# Why does a charged interstitial in a periodic silicon cell come out too low in energy by a term in 1/L?

## Question

I compute the formation energy of a singly positive self-interstitial in silicon. The host cell is cubic, holds 512 atoms and is repeated periodically. A uniform background makes each cell neutral. I want the energy of one such interstitial in an infinite crystal.

The correction I was given is

$$
E_\infty-E_L\simeq\frac{M q^2e^2}{8\pi\varepsilon_0\varepsilon L},
$$

with $M=$ 2.837 for a simple cubic array. Where do the sign, the factor $8\pi$ and the number $M$ come from, and what does the term amount to in my cell?

## Answer

The term is the interaction of the defect charge with its periodic images and with the background, screened by the host. The derivation compares one charge distribution in two surroundings: alone in an infinite dielectric, and repeated with period $L$.

### Premises and conventions

SI units are used, $e>0$ is the elementary charge, and $q\neq0$ is the integer charge state.

1. The defect carries a fixed charge density $\rho(\mathbf r)$ with $\int\rho\,d^3r=qe$. It vanishes outside a region of diameter $d<L$, and it does not change with $L$.
2. The host is a homogeneous, isotropic, linear dielectric of relative permittivity $\varepsilon$. The density $\rho$ excludes the polarisation charge of the host.
3. The defects form a simple cubic lattice with vectors $\mathbf R$ and period $L$. The background density is $-qe/L^3$.
4. The potential has zero mean over the periodic cell. For the isolated defect it vanishes at infinity. The electron reservoir is referred to the mean potential of the perfect host, and no further potential alignment is applied.
5. All other contributions to the formation energy are independent of $L$.

By premises 4 and 5, the difference between the two formation energies is the difference between two electrostatic energies.

### Step 1: the two electrostatic energies

Build up the charge by a factor $\lambda$ from 0 to 1. In a linear dielectric the potential at stage $\lambda$ is $\lambda\phi$, so the work is

$$
\int_0^1\lambda\,d\lambda\int\rho\,\phi\,d^3r=\frac12\int\rho\,\phi\,d^3r .
$$

This work includes the energy stored in the polarised host. For the isolated defect it gives

$$
E_\infty=\frac{1}{8\pi\varepsilon_0\varepsilon}\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
$$

In the periodic case the background is built up too. Its contribution per cell is $-\frac12(qe/L^3)\int_{\rm cell}\phi\,d^3r$, which is zero because $\phi$ has zero mean.

Let $\psi$ be the periodic, zero-mean solution of

$$
\nabla^2\psi=-4\pi\Big[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1{L^3}\Big].
$$

The potential of the repeated defect is the superposition of $\psi/(4\pi\varepsilon_0\varepsilon)$ over the charge elements of one defect. Therefore

$$
E_L=\frac{1}{8\pi\varepsilon_0\varepsilon}\iint\rho(\mathbf r)\rho(\mathbf r')\,\psi(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
$$

### Step 2: separate the direct interaction

Write $\psi(\mathbf r)=1/r+w(\mathbf r)$. The $1/r$ part reproduces $E_\infty$, so

$$
E_L-E_\infty=\frac{1}{8\pi\varepsilon_0\varepsilon}\iint\rho(\mathbf r)\rho(\mathbf r')\,w(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
$$

Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, the function $w$ obeys $\nabla^2w=4\pi/L^3$ for $r<L$. It is smooth there, because the nearest other lattice points lie at distance $L$.

Lengths enter $\psi$ through $L$ alone, so $w(\mathbf r)=W(\mathbf r/L)/L$ with a dimensionless function $W$. Define $M=-W(0)$. The Taylor expansion of $w$ about the origin is fixed by three facts:

- Inversion symmetry removes the odd orders.
- Cubic symmetry makes the quadratic term proportional to $r^2$.
- The Laplacian sets its coefficient: $\nabla^2(c\,r^2)=6c=4\pi/L^3$, so $c=2\pi/(3L^3)$.

Hence

$$
w(\mathbf r)=-\frac ML+\frac{2\pi r^2}{3L^3}+O\!\left(\frac{r^4}{L^5}\right).
$$

### Step 3: insert the expansion

The constant term multiplies $\iint\rho\rho'\,d^3r\,d^3r'=q^2e^2$. For the quadratic term, put the origin at the centre of charge, so that $\int\rho\,\mathbf r\,d^3r=0$. This is possible because $q\neq0$. With $Q=\int\rho\,r^2d^3r$,

$$
\iint\rho(\mathbf r)\rho(\mathbf r')|\mathbf r-\mathbf r'|^2d^3r\,d^3r'=2qeQ .
$$

Collecting terms and reversing the sign gives

$$
E_\infty-E_L=\frac{Mq^2e^2}{8\pi\varepsilon_0\varepsilon L}-\frac{qeQ}{6\varepsilon_0\varepsilon L^3}+O(L^{-5}).
$$

The first term is the leading one as $L\to\infty$ at fixed $\rho$. It contains the total charge but not the shape of $\rho$. What remains is the value of $M$.

### Step 4: a convergent expression for M

Add and subtract a unit Gaussian at each lattice point:

$$
g(r)=\frac{\eta^3}{\pi^{3/2}}e^{-\eta^2r^2}.
$$

Its Fourier transform is $e^{-k^2/4\eta^2}$, and its potential, in the units of $\psi$, is $\mathrm{erf}(\eta r)/r$.

**The Gaussians with the background.** Poisson's equation divides each Fourier coefficient of the density by $k^2$ and multiplies it by $4\pi$. The zero-mean potential is

$$
\psi_1(\mathbf r)=\sum_{\mathbf k\ne0}\frac{4\pi}{L^3k^2}e^{-k^2/4\eta^2}e^{i\mathbf k\cdot\mathbf r},\qquad \mathbf k=\frac{2\pi\mathbf n}{L},
$$

where $\mathbf n$ has integer components.

**The points minus the Gaussians.** Each such neutral unit has the potential $\mathrm{erfc}(\eta r)/r$. Its integral over all space is

$$
\int_0^\infty4\pi r\,\mathrm{erfc}(\eta r)\,dr=\frac{\pi}{\eta^2}.
$$

The lattice sum of these potentials therefore has the mean $\pi/(\eta^2L^3)$, which must be subtracted:

$$
\psi_2(\mathbf r)=\sum_{\mathbf R}\frac{\mathrm{erfc}(\eta|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|}-\frac{\pi}{\eta^2L^3}.
$$

The sum $\psi_1+\psi_2$ satisfies the equation for $\psi$ and has zero mean, so it equals $\psi$. To obtain $w(0)$, subtract $1/r$ and let $r\to0$. The term at $\mathbf R=0$ becomes

$$
\frac{\mathrm{erfc}(\eta r)-1}{r}=-\frac{\mathrm{erf}(\eta r)}{r}\;\longrightarrow\;-\frac{2\eta}{\sqrt\pi}.
$$

With $w(0)=-M/L$ this yields

$$
\frac ML=\frac{2\eta}{\sqrt\pi}+\frac{\pi}{\eta^2L^3}-\sum_{\mathbf k\ne0}\frac{4\pi}{L^3k^2}e^{-k^2/4\eta^2}-\sum_{\mathbf R\ne0}\frac{\mathrm{erfc}(\eta R)}{R}.
$$

The left side does not contain $\eta$, so $\eta$ may be chosen freely. Take $\eta=\sqrt\pi/L$. The first two terms become $2/L$ and $1/L$, and the two sums combine:

$$
M=3-\sum_{\mathbf n\ne0}\left[\frac{e^{-\pi n^2}}{\pi n^2}+\frac{\mathrm{erfc}(\sqrt\pi\,n)}{n}\right],\qquad n=|\mathbf n|.
$$

### Step 5: evaluate M

Group the integer vectors by their squared length:

| $n^2$ | Number of vectors | Contribution to the sum |
|---|---|---|
| 1 | 6 | 0.155666 |
| 2 | 12 | 0.006899 |
| 3 | 8 | 0.000134 |
| larger | components from −4 to 4 | 0.000004 |

Subtracting these contributions from 3 gives $M=$ 2.837297. The expression with $\eta L=5/2$, summed over the same vectors, gives 2.837297, as independence of $\eta$ requires.

Because $M$ is positive, the periodic energy lies below the isolated one at leading order. The correction must be added to the computed energy:

$$
\boxed{E_\infty=E_L+\frac{Mq^2e^2}{8\pi\varepsilon_0\varepsilon L}+O(L^{-3})}
$$

The sign of $q$ drops out. At fixed $\varepsilon$ and $L$, a doubly charged defect has four times the leading correction of a singly charged one.

### Numerical illustration: the singly positive interstitial

The conventional cubic cell of the diamond structure holds 8 atoms. A cubic host cell of 512 atoms thus has 4 conventional cells along each edge. I take an assumed lattice parameter of 0.54 nm, which makes $L=$ 2.16 nm.

The ions are taken to relax around the defect, so $\varepsilon$ is the static dielectric constant. For silicon it is 11.7 at 300 K (compiled value, Ioffe Institute). With $q=1$,

$$
\Delta E=\frac{Me^2}{8\pi\varepsilon_0\varepsilon L}
$$

equals **80.83 meV**. This amount is added to the computed formation energy. It belongs to the model with the assumed lattice parameter.

The same model allows a direct check of sign and prefactor. Give the defect a Gaussian charge of assumed standard deviation $\sigma=$ 0.2 nm, so that its Fourier transform is $e\,e^{-k^2\sigma^2/2}$. Its two energies follow without the expansion of Step 2:

$$
E_\infty=\frac{e^2}{8\pi^{3/2}\varepsilon_0\varepsilon\sigma},\qquad
E_L=\frac{e^2}{8\pi^2\varepsilon_0\varepsilon L}\sum_{\mathbf n\ne0}\frac{e^{-4\pi^2\sigma^2n^2/L^2}}{n^2}.
$$

| Quantity | Value in meV |
|---|---|
| $E_\infty$ | 173.59 |
| $E_L$ | 95.83 |
| $E_\infty-E_L$, direct | 77.76 |
| Leading term | 80.83 |
| $L^{-3}$ term, $-e^2\sigma^2/(2\varepsilon_0\varepsilon L^3)$ | -3.07 |
| Sum of the last two terms | 77.76 |

The $L^{-3}$ entry follows from Step 3 with $Q=3\sigma^2e$. A Gaussian has tails beyond any finite diameter, so premise 1 does not cover it. Setting $\eta=1/(2\sigma)$ in the formula for $M/L$ shows what the tails add to $E_\infty-E_L$:

$$
\frac{e^2}{8\pi\varepsilon_0\varepsilon}\sum_{\mathbf R\ne0}\frac{\mathrm{erfc}(R/2\sigma)}{R}.
$$

The six nearest images contribute 3.8 × 10⁻¹² meV to this sum. The direct difference thus confirms the leading term together with its $L^{-3}$ successor.

How quickly does the periodic energy approach $E_\infty$ as the cell grows, with and without the leading correction? The plot shows both energies against $L$ for the Gaussian charge with $q=1$, $\sigma=$ 0.2 nm and $\varepsilon=$ 11.7. The uncorrected energy is still well below $E_\infty$ at the largest period shown, whereas the corrected one approaches it from slightly above and is already close in the cell of 512 atoms.

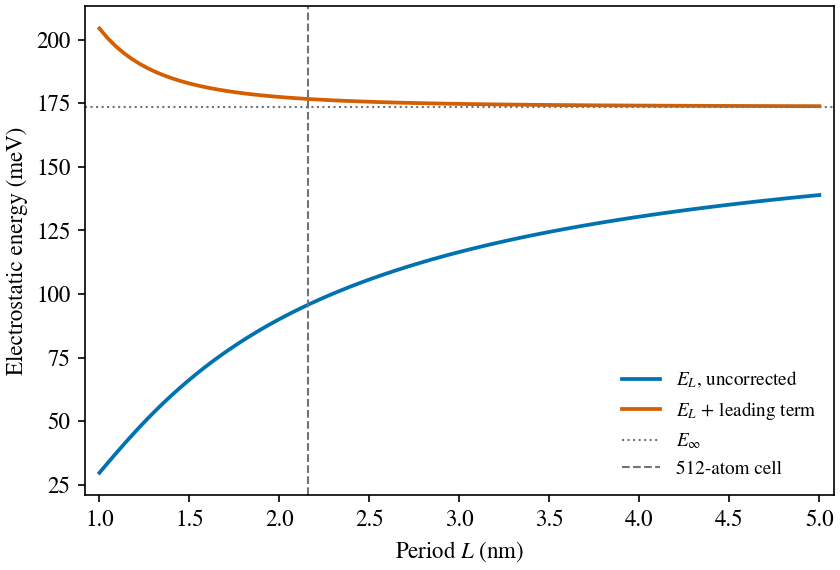

